# Coulomb interaction in $l^n l'$ through $U^r$ and $V^{(r1)}$

## 1. Premises and conventions

I want the electrostatic interaction between a shell of $n$ equivalent electrons and one further electron, in a form in which the shell enters through one-electron tensor operators summed over its members. I work from three premises.

1. The Hamiltonian is nonrelativistic and independent of spin. It consists of a central one-electron operator for each of the $N=n+1$ electrons and the repulsion $h_{ij}=e^2/(4\pi\varepsilon_0|\mathbf x_i-\mathbf x_j|)$ of each pair.
2. I take its matrix within the single configuration $l^n l'$. Shell $a$ has orbital angular momentum $l$ and holds $n$ electrons, with $1\le n\le 4l+2$. A different shell $b$ has orbital angular momentum $l'$ and holds one electron.
3. The spin-orbitals are orthonormal and have the form $\rho^{-1}R(\rho)Y_{lm}\chi_{m_s}$, where $\rho=|\mathbf x|$. Each shell has one real radial function, $R_a$ or $R_b$.

By premises 2 and 3 the one-electron operators give the same energy to all states of the configuration, and I drop that constant.

I measure angular momenta in units of $\hbar$, use Condon–Shortley phases and write $[x]=2x+1$. Reduced matrix elements are defined by the Wigner–Eckart theorem in the form

$$
\langle jm|T^k_q|j'm'\rangle=(-1)^{j-m}\begin{pmatrix}j&k&j'\\-m&q&m'\end{pmatrix}(j\|T^k\|j'). \tag{1}
$$

For the tensors $C^k_q=\sqrt{4\pi/[k]}\,Y_{kq}$ this gives

$$
(l\|C^k\|l')=(-1)^l\sqrt{[l][l']}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}. \tag{2}
$$

The element vanishes unless $l+k+l'$ is even and the three numbers form a triangle. Interchanging $l$ and $l'$ in (2) gives $(l'\|C^k\|l)=(-1)^{l-l'}(l\|C^k\|l')$.

The scalar product is $T^k\cdot Z^k=\sum_q(-1)^qT^k_qZ^k_{-q}$. When $T^k$ acts on the first and $Z^k$ on the second of two coupled systems, the scalar-product theorem of Racah algebra states that the product is diagonal in the total $J$ and $M$, with

$$
\langle j_1j_2J|T^k\cdot Z^k|j_3j_4J\rangle=(-1)^{j_3+j_2+J}\begin{Bmatrix}j_1&j_2&J\\j_4&j_3&k\end{Bmatrix}(j_1\|T^k\|j_3)(j_2\|Z^k\|j_4). \tag{3}
$$

Within each shell I define orbital unit tensors $u^r$ and double tensors $v^{(r1)}$ by

$$
(l\|u^r\|l)=(l'\|u^r\|l')=1,\qquad v^{(r1)}_{qp}=u^r_q\,s_p, \tag{4}
$$

where $r$ runs from zero to twice the orbital angular momentum of the shell. Here $\mathbf s$ is the electron spin, with $(\tfrac12\|s\|\tfrac12)=\sqrt{3/2}$. The shell operators are

$$
U^r=\sum_{i=1}^n u^r(i),\qquad V^{(r1)}=\sum_{i=1}^n v^{(r1)}(i). \tag{5}
$$

In a product with $U^r$ or $V^{(r1)}$, the lower-case tensor belongs to the electron in shell $b$. The scalar product of double tensors is taken in both spaces, so that

$$
V^{(r1)}\cdot v^{(r1)}=\sum_{q,p}(-1)^{q+p}V^{(r1)}_{qp}v^{(r1)}_{-q,-p}=\sum_{i=1}^n\big[u^r(i)\cdot u^r(N)\big]\,\mathbf s_i\cdot\mathbf s_N. \tag{6}
$$

From (1) and the orthogonality of the 3j symbols I have two further facts about the orbital space of a shell: $u^0$ is the unit operator divided by $\sqrt{[l]}$, and $u^r_q$ has zero trace for $r\ge1$.

## 2. Removing the antisymmetriser

My first step is to pass to states in which electron $N$ is the one in shell $b$. Let $\Phi(1,\dots,n)$ be an antisymmetric state of $l^n$ and $\phi(N)$ a spin-orbital of shell $b$. Let $\psi$ be the product $\Phi\phi$ or a linear combination of such products. With $P_{iN}$ the transposition of all coordinates of electrons $i$ and $N$, I put

$$
K=1-\sum_{i=1}^nP_{iN},\qquad \Psi=N^{-1/2}K\psi .
$$

Each permutation of the $N$ electrons is a permutation of the first $n$, followed by the identity or by one of the $P_{iN}$. Since $\psi$ is already antisymmetric in the first $n$, the function $K\psi$ is proportional to its full antisymmetrisation.

The operator $K$ is Hermitian, and it multiplies a fully antisymmetric function by $1+n=N$. If an operator $O$ is symmetric in all electrons, $OK\psi$ is fully antisymmetric. Therefore

$$
\langle\Psi'|O|\Psi\rangle=\frac1N\langle\psi'|K\,OK|\psi\rangle=\langle\psi'|O|\psi\rangle-\sum_{i=1}^n\langle\psi'|OP_{iN}|\psi\rangle .
$$

In the term with $P_{iN}$, electron $i$ is in shell $a$ in the bra and in shell $b$ in the ket, and the reverse holds for electron $N$. The shells are orthogonal, so the term vanishes unless $O$ acts on both of these electrons. For $O=1$ all transposition terms drop out, and the map from $\psi$ to $\Psi$ preserves scalar products. For $O=\sum_{j<j'}h_{jj'}$ the pair that survives beside $P_{iN}$ is $h_{iN}$.

The matrix of the repulsion between the antisymmetric states thus equals the matrix of $H_a+W$ between the products $\psi$, where

$$
H_a=\sum_{i<j\le n}h_{ij},\qquad W=\sum_{i=1}^n\big(h_{iN}-h_{iN}P_{iN}\big). \tag{7}
$$

The operator $H_a$ is the repulsion within $l^n$ and does not act on electron $N$. The operator $W$ is the interaction I am after. I call its first part $W_{\rm d}$ (direct) and its second part, with the minus sign, $W_{\rm x}$ (exchange).

## 3. The direct part

The Legendre expansion of the inverse distance and the addition theorem for spherical harmonics give

$$
h_{iN}=\frac{e^2}{4\pi\varepsilon_0}\sum_k\frac{\rho_<^k}{\rho_>^{k+1}}\;C^k(i)\cdot C^k(N), \tag{8}
$$

where $\rho_<$ and $\rho_>$ are the smaller and the larger of the two radii. By premise 3 the radial integrations are the same for all magnetic quantum numbers. They yield the Slater integrals

$$
F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{\rho_<^k}{\rho_>^{k+1}}R_a^2(\rho_1)R_b^2(\rho_2)\,d\rho_1d\rho_2,
$$

$$
G^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{\rho_<^k}{\rho_>^{k+1}}R_a(\rho_1)R_b(\rho_1)R_a(\rho_2)R_b(\rho_2)\,d\rho_1d\rho_2 .
$$

I absorb no numerical denominators into them.

In $W_{\rm d}$ each electron stays in its shell, so the radial factor is $F^k$. By (1), two tensors of equal rank are proportional within a shell. Hence $C^k(i)$ acts as $(l\|C^k\|l)\,u^k(i)$ and $C^k(N)$ acts as $(l'\|C^k\|l')\,u^k(N)$. The coefficients do not depend on $i$, and the sum over the shell produces $U^k$:

$$
W_{\rm d}=\sum_kF^k\,(l\|C^k\|l)(l'\|C^k\|l')\;U^k\cdot u^k. \tag{9}
$$

By (2), $k$ is even and at most $2\min(l,l')$. For $k=0$ the two reduced elements give $\sqrt{[l][l']}$, while $U^0\cdot u^0=n/\sqrt{[l][l']}$. That term is therefore $nF^0$.

## 4. The exchange part

In $W_{\rm x}$ each $C^k$ carries an electron from one shell to the other, so it is not proportional to a unit tensor of either shell. I have to rewrite the pair operator as a sum of products whose factors stay within a shell.

The transposition factorises into interchanges of the radial, the angular and the spin coordinates. The radial interchange turns the radial integral of (8) into $G^k$. For one pair I then have

$$
-h_{iN}P_{iN}\;\to\;-\sum_kG^k\,X_k\,P^{\rm spin},\qquad X_k=C^k(i)\cdot C^k(N)\,P^{\rm ang}. \tag{10}
$$

The operator $X_k$ is taken between orbital states with electron $i$ in $l$ and electron $N$ in $l'$. Its elements are

$$
\langle m_1m_2|X_k|m_3m_4\rangle=\sum_q(-1)^q\langle lm_1|C^k_q|l'm_4\rangle\langle l'm_2|C^k_{-q}|lm_3\rangle. \tag{11}
$$

### The spin factor

The spin interchange has the eigenvalue $+1$ on the triplet of the pair and $-1$ on the singlet. The product $\mathbf s_i\cdot\mathbf s_N$ has the eigenvalues $1/4$ and $-3/4$ on these states. Triplet and singlet span the spin space of the pair, so

$$
P^{\rm spin}=\tfrac12\big(1+4\,\mathbf s_i\cdot\mathbf s_N\big). \tag{12}
$$

### The orbital factor

The operator $X_k$ commutes with rotations. Each pair angular momentum $\Lambda$ from $|l-l'|$ to $l+l'$ occurs once in the product of $l$ and $l'$. Hence $X_k$ is diagonal in the coupled states $|ll'\Lambda M\rangle$, and its eigenvalues $x_k(\Lambda)$ determine it.

The symmetry of the Clebsch–Gordan coefficients gives

$$
P^{\rm ang}|ll'\Lambda M\rangle=(-1)^{l+l'-\Lambda}|l'l\Lambda M\rangle ,
$$

where the first label in each ket refers to electron $i$. I apply (3) with $j_1=j_4=l$ and $j_2=j_3=l'$:

$$
x_k(\Lambda)=(-1)^{l+l'-\Lambda}(-1)^{2l'+\Lambda}\begin{Bmatrix}l&l'&\Lambda\\l&l'&k\end{Bmatrix}(l\|C^k\|l')(l'\|C^k\|l).
$$

The two explicit phases combine to $(-1)^{l+l'}$. This cancels the phase $(-1)^{l-l'}$ that comes from reversing the last reduced element. With the abbreviation $c_k=(l\|C^k\|l')$,

$$
x_k(\Lambda)=c_k^2\begin{Bmatrix}l&l'&\Lambda\\l&l'&k\end{Bmatrix}. \tag{13}
$$

The products $u^r(i)\cdot u^r(N)$ are diagonal in the same states. Equation (3) with $j_1=j_3=l$ and $j_2=j_4=l'$ gives their eigenvalues,

$$
w_r(\Lambda)=(-1)^{l+l'+\Lambda}\begin{Bmatrix}l&l'&\Lambda\\l'&l&r\end{Bmatrix}=(-1)^{l+l'+\Lambda}\begin{Bmatrix}l&l&r\\l'&l'&\Lambda\end{Bmatrix}. \tag{14}
$$

The second form follows because a 6j symbol is unchanged when upper and lower arguments are interchanged in two columns.

### The recoupling

To express (13) through (14) I use Racah's back-coupling sum rule for 6j symbols. For the present integer arguments it reads

$$
\begin{Bmatrix}l&l'&\Lambda\\l&l'&k\end{Bmatrix}=\sum_r(-1)^{k+\Lambda+r}[r]\begin{Bmatrix}l&l&r\\l'&l'&k\end{Bmatrix}\begin{Bmatrix}l&l&r\\l'&l'&\Lambda\end{Bmatrix}. \tag{15}
$$

By (14) the last symbol equals $(-1)^{l+l'+\Lambda}w_r(\Lambda)$. The total phase of a term becomes $(-1)^{l+l'+k+r}$, in which $\Lambda$ no longer appears. Whenever $c_k\ne0$, the sum $l+l'+k$ is even and the phase reduces to $(-1)^r$.

So $x_k(\Lambda)$ is a linear combination of the $w_r(\Lambda)$ with coefficients independent of $\Lambda$. Two operators that are diagonal in the same complete basis and have the same eigenvalues there are equal, which gives

$$
X_k=c_k^2\sum_r(-1)^r[r]\begin{Bmatrix}l&l&r\\l'&l'&k\end{Bmatrix}u^r(i)\cdot u^r(N). \tag{16}
$$

The triangle conditions restrict $r$ to $0\le r\le2\min(l,l')$. They impose no parity condition, so odd ranks take part. Being an operator identity, (16) holds in any basis, including those of $l^nl'$ in which the pair has no definite $\Lambda$.

## 5. The result

I insert (12) and (16) into (10) and sum over $i$. The first term of (12) gives $U^r\cdot u^r$ by (5), and the second gives $4V^{(r1)}\cdot v^{(r1)}$ by (6). Adding (9), I obtain

$$
\boxed{\begin{aligned}
W={}&\sum_kF^k\,(l\|C^k\|l)(l'\|C^k\|l')\;U^k\cdot u^k\\
&-\frac12\sum_kG^k\,(l\|C^k\|l')^2\sum_r(-1)^r(2r+1)\begin{Bmatrix}l&l&r\\l'&l'&k\end{Bmatrix}\Big[U^r\cdot u^r+4\,V^{(r1)}\cdot v^{(r1)}\Big].
\end{aligned}} \tag{17}
$$

In the exchange sum $k$ runs from $|l-l'|$ to $l+l'$ in steps of two. The factor 4 belongs to the normalisation (4). The formula holds under premises 1 to 3 for any occupation $n$. It is to be evaluated between the product states $\psi$, because the antisymmetry with respect to electron $N$ is already contained in its second line.

### Matrix elements in LS coupling

I couple a parent term $\Gamma=\alpha L_1S_1$ of $l^n$ with the outer electron, in that order, to total $L$ and $S$. The label $\alpha$ distinguishes repeated terms, and bars mark the parent in the ket. I apply (3) once in orbital space for $U^r$, and in both orbital and spin space for $V^{(r1)}$. The common orbital factor is

$$
\Omega_r=(-1)^{\bar L_1+l'+L}\begin{Bmatrix}L_1&l'&L\\l'&\bar L_1&r\end{Bmatrix},
$$

and the elements are

$$
\langle U^r\cdot u^r\rangle=\delta_{S_1\bar S_1}\,\Omega_r\,(\Gamma\|U^r\|\bar\Gamma), \tag{18}
$$

$$
\langle V^{(r1)}\cdot v^{(r1)}\rangle=\Omega_r\,(-1)^{\bar S_1+1/2+S}\begin{Bmatrix}S_1&\tfrac12&S\\\tfrac12&\bar S_1&1\end{Bmatrix}\sqrt{\tfrac32}\;(\Gamma\|V^{(r1)}\|\bar\Gamma). \tag{19}
$$

The element of $U^r$ is reduced in orbital space, and that of $V^{(r1)}$ in both spaces. These two sets of numbers carry the whole dependence of $W$ on the structure of the parents. By (18) the $U^r$ terms conserve the parent spin, while the triangle conditions in (19) allow the $V^{(r1)}$ terms to change it by one unit.

## 6. Illustration: Fe⁺ 3d⁶(⁵D)4p

I model Fe⁺ 3d⁶4p as seven electrons in a central field that stands for the nucleus and the closed shells. Then $l=2$, $l'=1$ and $n=6$. The direct ranks are $k=0,2$, the exchange ranks are $k=1,3$, and $r=0,1,2$. Equation (2) gives

$$
(2\|C^2\|2)(1\|C^2\|1)=\frac6{\sqrt{21}},\qquad c_1^2=2,\qquad c_3^2=\frac97 .
$$

### The parent term

Six d electrons can have at most five spins up, so the largest spin projection is 2. The states with this projection are five determinants $D_m$. Each has all five spin-up orbitals filled and one spin-down electron in orbital $m$. They form a single term, ⁵D.

A one-electron orbital operator summed over the shell acts on the filled spin-up set as its trace, and on the spin-down electron as itself. For $r\ge1$ the trace is zero, so

$$
\langle D_m|U^r_q|D_{m'}\rangle=\langle m|u^r_q|m'\rangle,\qquad\langle D_m|V^{(r1)}_{q0}|D_{m'}\rangle=-\tfrac12\langle m|u^r_q|m'\rangle .
$$

Within the term, the Wigner–Eckart theorem makes the spin dependence of $V^{(r1)}$ that of the total spin $\mathbf S_1$. Its projection on these determinants is 2, so $V^{(r1)}_{qp}$ acts as $-\tfrac14U^r_qS_{1p}$ for $r\ge1$. For $r=0$ the definitions give $U^0=6/\sqrt5$ and $V^{(01)}=\mathbf S_1/\sqrt5$. With $(2\|S_1\|2)=\sqrt{30}$ the reduced elements are:

| Rank | $({}^5D\Vert U^r\Vert{}^5D)$ | $({}^5D\Vert V^{(r1)}\Vert{}^5D)$ |
|---|---|---|
| $r=0$ | $6$ | $\sqrt{30}$ |
| $r=1,2$ | $1$ | $-\sqrt{30}/4$ |

### The angular coefficients

Since $L_1=l=2$, the factor $\Omega_r$ equals $w_r(L)$ of (14). Evaluating the 6j symbols, I find $w_0=1/\sqrt{15}$ for each $L$, and:

| $L$ | $6\sqrt5\;w_1(L)$ | $10\sqrt{21}\;w_2(L)$ |
|---|---|---|
| 1 (P) | $-3$ | $7$ |
| 2 (D) | $-1$ | $-7$ |
| 3 (F) | $2$ | $2$ |

The same table supplies the 6j symbols of (17). By (14) they equal $w_r(k)$, because $l+l'+k$ is even.

Let $B_r$ be the expectation value of the square bracket in (17). Equations (18) and (19) give

$$
B_0=w_0\,(6+4\sigma),\qquad B_r=w_r(L)\,(1-\sigma)\quad(r=1,2), \tag{20}
$$

where $\sigma$ is the eigenvalue of $\mathbf S_1\cdot\mathbf s_N$. It is $1$ for the sextets ($S=5/2$) and $-3/2$ for the quartets ($S=3/2$).

The contribution of $H_a$ is the same for all six terms, since they share one parent. I leave it out together with $6F^0$ and write the remaining energy as

$$
E=f_2F^2+g_1G^1+g_3G^3,\qquad f_2=\frac6{\sqrt{21}}\,w_2(L). \tag{21}
$$

For the sextets, (20) gives $B_0=10w_0$ and $B_1=B_2=0$. Their exchange coefficients are therefore independent of $L$:

$$
g_k({}^6L)=-\tfrac12c_k^2\cdot10\,w_0^2=-\tfrac13c_k^2 .
$$

For the quartets, $B_0=0$ and $B_r=\tfrac52w_r(L)$ for $r=1,2$, so

$$
g_k({}^4L)=-\tfrac54c_k^2\big[-3w_1(k)w_1(L)+5w_2(k)w_2(L)\big].
$$

For example, ⁴P has $g_1=-\tfrac52\left(-\tfrac3{20}+\tfrac7{60}\right)=\tfrac1{12}$.

A sextet requires $S_1=2$, and ⁵D is the single parent with that spin. Each sextet thus occurs once in the configuration, and its $E$ is an eigenvalue, apart from the common constant. Quartets also arise from triplet parents, which (19) can connect with ⁵D. The quartet values are therefore diagonal elements for the pure ⁵D parent. By the Rayleigh–Ritz principle, each is an upper bound on the lowest eigenvalue of the same $L$ and $S$ within the configuration.

### Numbers

I take as assumed model parameters $F^2=$ 1.5 eV, $G^1=$ 0.6 eV and $G^3=$ 0.5 eV. The energies that follow are those of this model.

| Term | $f_2$ | $g_1$ | $g_3$ | $E$ (eV) |
|---|---|---|---|---|
| ⁶D | $-1/5$ | $-2/3$ | $-3/7$ | -0.914 |
| ⁶F | $2/35$ | $-2/3$ | $-3/7$ | -0.529 |
| ⁶P | $1/5$ | $-2/3$ | $-3/7$ | -0.314 |
| ⁴F | $2/35$ | $-1/3$ | $9/98$ | -0.068 |
| ⁴D | $-1/5$ | $5/12$ | $0$ | -0.050 |
| ⁴P | $1/5$ | $1/12$ | $-3/14$ | 0.243 |

I check these values by a route that avoids the recoupling. I add a spin-down 4p electron with projection $m'$ to $D_m$ and take the three states with $m+m'=1$, which contain $L=1,2,3$ once each. Between these states the five spin-up electrons contribute $5F^0$ and no exchange term. By (7), (8) and (10), the matrix of $W-6F^0$ is then that of $F^2\,C^2\cdot C^2-G^1X_1-G^3X_3$ for the two spin-down electrons, with $X_k$ taken directly from (11). Its eigenvalues are -0.223 eV, -0.160 eV and 0.131 eV.

The spin state used here, parent projection 2 with outer spin down, has the Clebsch–Gordan weights $1/5$ for $S=5/2$ and $4/5$ for $S=3/2$. The eigenvalues must therefore equal $\tfrac15E({}^6L)+\tfrac45E({}^4L)$. For D, F and P the table gives -0.223 eV, -0.160 eV and 0.131 eV, in agreement.

The spacing of the sextets is set by $F^2$, since their exchange energies are equal. The interval from ⁶D to ⁶F is $9F^2/35$, or 0.386 eV. The interval from ⁶F to ⁶P is $F^2/7$, or 0.214 eV. The second is $5/9$ of the first for any nonzero $F^2$.

Compared with the sextets, which keep their spacing as the exchange grows, the ⁵D-parent quartets shift against one another, as the plot of (21) against $G^1$ at fixed $F^2=$ 1.5 eV and $G^3=$ 0.5 eV shows. The sextets fall in parallel with slope $-2/3$, while the diagonal elements of ⁴F, ⁴P and ⁴D have the slopes $-1/3$, $1/12$ and $5/12$, which differ through the ranks $r=1,2$. The ⁴D and ⁴F lines cross at $G^1=$ 0.58 eV, just below the model value of 0.6 eV, so these two terms nearly coincide in the table.

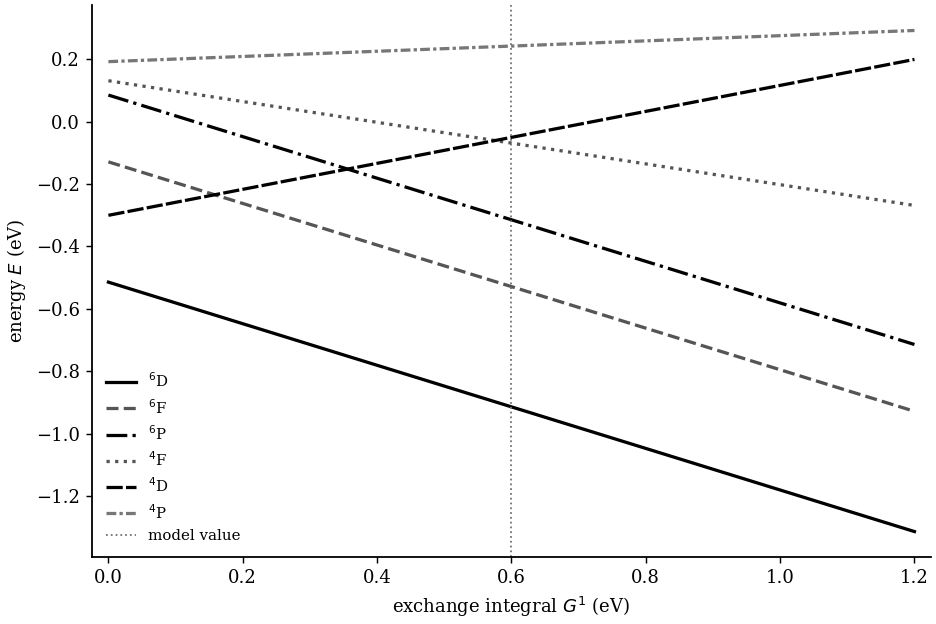

Finally I average each multiplicity over $L$ with the weights $2L+1$. The ranks $r\ge1$ drop out, because $\sum_L[L]\,w_r(L)$ is the trace of $u^r\cdot u^r$ and vanishes. The term $U^0\cdot u^0$ is the same for both multiplicities, so the separation of the two means comes from $V^{(01)}\cdot v^{(01)}$. The mean of the ⁵D-parent quartets lies above that of the sextets by $\tfrac23G^1+\tfrac37G^3$, which in this model is 0.614 eV.